# Controlled-potential electrolysis: limits and scaling for Ag/Cu separation

## Model and conventions

Silver deposits by Ag⁺ + e⁻ → Ag and copper by Cu²⁺ + 2e⁻ → Cu. Cathodic current is positive, and $n$ is the number of electrons per ion. The premises are:

- The bath is stirred, with constant volume $V$, electrode area $A$ and mass-transfer coefficient $m$.
- The surface obeys the Nernst equation. The interfacial potential $E$ is held constant, and all potentials refer to one reference electrode.
- Each metal forms a pure phase of unit activity, without alloying or adsorbed layers.
- There are no side reactions or charging currents.

The surface concentration is then

$$C_e=C^\circ\exp\frac{nF(E-E^{0\prime})}{RT},\qquad C^\circ=1\ \text{mol/L}.$$

For an initial concentration $C_0\ge C_e$, transport and Faraday's law give

$$i=nFAm(C-C_e),\qquad V\frac{dC}{dt}=-\frac{i}{nF}.$$

## Dimensional analysis

The equations contain $t$, $m$, $A/V$, $C_0$ and $C_e$. These five quantities span three dimensions (length, time, amount), which leaves two groups:

$$\tau=pt,\quad p=\frac{mA}{V};\qquad r=\frac{C_e}{C_0}.$$

Integration gives

$$\frac{C}{C_0}=r+(1-r)e^{-\tau},\qquad i=i_0e^{-\tau},\qquad i_0=nFAmC_0(1-r).$$

The charge is the time integral of the current:

$$Q=nFVC_0(1-r)(1-e^{-\tau})=\frac{i_0-i}{p}.$$

A plot of $i$ against $Q$ is therefore a straight line of slope $-p$. It meets $i=0$ at $Q_\infty=nFV(C_0-C_e)$, which gives the amount deposited at completion. Scaling $A$ and $V$ together leaves $p$ unchanged and scales $i_0$ and $Q$ by the same factor.

## Regimes

**Time.** The converted fraction is $X=(1-r)(1-e^{-\tau})$.

- Small $\tau$: $X\approx(1-r)(\tau-\tau^2/2)$.
- Large $\tau$: $X$ approaches $1-r$, with deficit $(1-r)e^{-\tau}$.
- The leading forms meet at $\tau=1$.

**Potential.** Let $u=\ln(1/r)=nF(E_{eq}-E)/RT$, where $E_{eq}$ is the equilibrium potential at $C_0$. The final conversion is $1-e^{-u}$.

- Small $u$: $1-r\approx u-u^2/2$.
- Large $u$: $1-r$ approaches 1, with deficit $e^{-u}$.
- The leading forms meet at $u=1$, a distance $RT/nF$ below $E_{eq}$.

**Residue target.** Reaching a remaining fraction $f>r$ takes

$$\tau_f=\ln\frac{1-r}{f-r}\approx\ln\frac1f+r\left(\frac1f-1\right)\quad(r\ll f).$$

As $r\to f$, the time diverges as $\ln[(1-f)/(f-r)]$. We place the crossover at $r=f/2$, where equilibrium takes half the permitted residue and the added time is $\ln(2-f)$ in units of $1/p$. For $r<f<1$ the derivative $d\tau_f/dr=(1-f)/[(1-r)(f-r)]$ is positive. Since $r\propto1/C_0$ at fixed $E$, dilution raises $r$ and so lengthens the time to reach a given $f$.

**Diffusion layer.** Let the transport resistance be a planar layer of thickness $\delta=D/m$, with $V$ the stirred volume outside it. This adds the group $\varepsilon=A\delta/V$. The excess concentration vanishes at the electrode, so a decaying mode is $\sin(\lambda x/\delta)e^{-kt}$ with $k=D\lambda^2/\delta^2$. Matching the flux to the loss from the bath gives

$$\lambda\tan\lambda=\varepsilon,\qquad \frac kp=\frac{\lambda^2}{\varepsilon}.$$

For the slowest mode:

- Small $\varepsilon$: $\lambda^2+\lambda^4/3\approx\varepsilon$, so $k/p\approx1-\varepsilon/3$.
- Large $\varepsilon$: $\lambda\approx(\pi/2)(1-1/\varepsilon)$, so $k/p\approx(\pi^2/4\varepsilon)(1-2/\varepsilon)$.
- The leading forms meet at $\varepsilon=\pi^2/4$.

## Contrast: both forms soluble

Suppose O is reduced to R, both stay dissolved in the same volume, and R is absent initially. At zero current the Nernst equation holds for the bulk, so $C_O/C_R=e^w$ with $w=nF(E-E^{0\prime})/RT$. Hence

$$X_\infty=\frac{1}{1+e^w}.$$

This tends to $1-e^w$ for $w\ll-1$, to $1/2-w/4$ near $w=0$, and to $e^{-w}$ for $w\gg1$. The crossover is at $E=E^{0\prime}$, independent of $C_0$, whereas the deposit's $E_{eq}$ shifts with $C_0$.

## Numbers for the separation

| Quantity | Value | Status |
|---|---|---|
| Temperature | 298 K | given |
| Area, volume | 50 cm², 100 cm³ | given |
| Ag⁺, Cu²⁺ concentrations | 10, 10 mol/m³ | given |
| Held potential | 0.40 V | given |
| $E^{0\prime}$ of Ag, Cu | 0.80, 0.35 V | assumed |
| $m$ | 0.01 cm/s | assumed |
| $D$ of Ag⁺ | 10⁻⁵ cm²/s | assumed |

The results below belong to this model.

**Potential window.** For 99.9 percent silver removal, the crossover $r=f/2$ lies at 0.487 V. Copper can deposit below

$$E_{Cu}^{0\prime}+\frac{RT}{2F}\ln\frac{C_{Cu}}{C^\circ},$$

which is 0.291 V. The held potential lies between these limits. Inserting the copper limit into the silver equation gives the smallest silver residue attainable without copper deposition:

$$r_{min}=\frac{\sqrt{C_{Cu}C^\circ}}{C_{Ag}}\exp\left[-\frac{F(E_{Ag}^{0\prime}-E_{Cu}^{0\prime})}{RT}\right].$$

Its value is 2.45 × 10⁻⁷. It grows as the square root of the copper concentration.

The plot below shows the fraction of each metal ion left in solution at completion against the potential, for initial concentrations of 10 mol/m³ Ag⁺ and 10 mol/m³ Cu²⁺ at 298 K. Between the two limits all the copper stays dissolved while the silver residue is below $f/2$. Lowering the potential reduces this residue exponentially, down to $r_{min}$ at the copper limit.

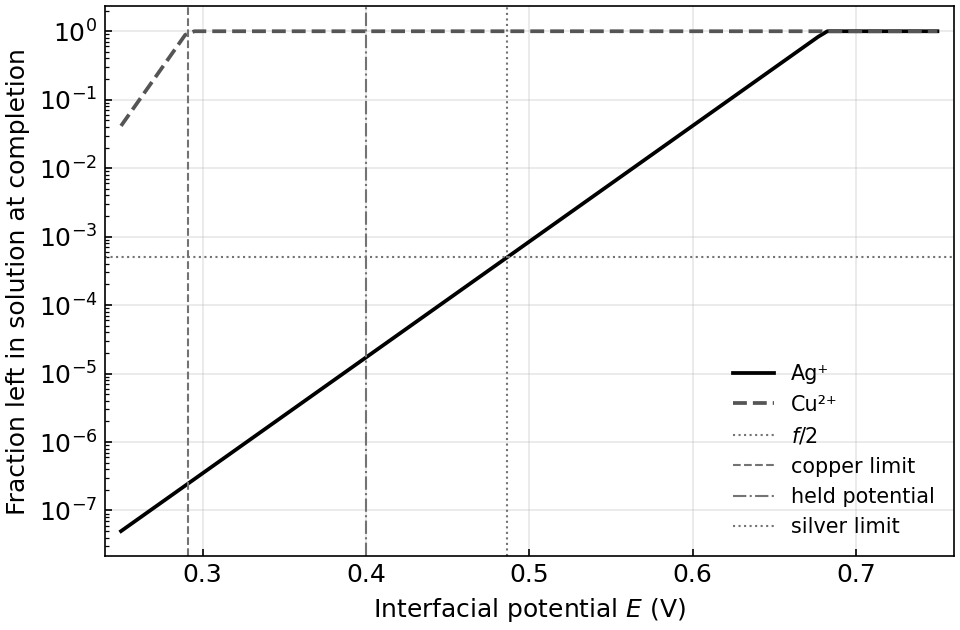

**Time and charge.** Here $p$ = 0.00500 s⁻¹ and $i_0$ = 0.482 A. With $r=0$, the target needs $\tau$ = 6.91, or 1382 s. At the held potential $r$ = 1.72 × 10⁻⁵, which raises the time to 1385 s. The charge passed is 96.4 C.

**Layer correction.** The model has $\varepsilon$ = 5.00 × 10⁻⁴, so the slowest decay rate is below $p$ by a fraction 1.67 × 10⁻⁴.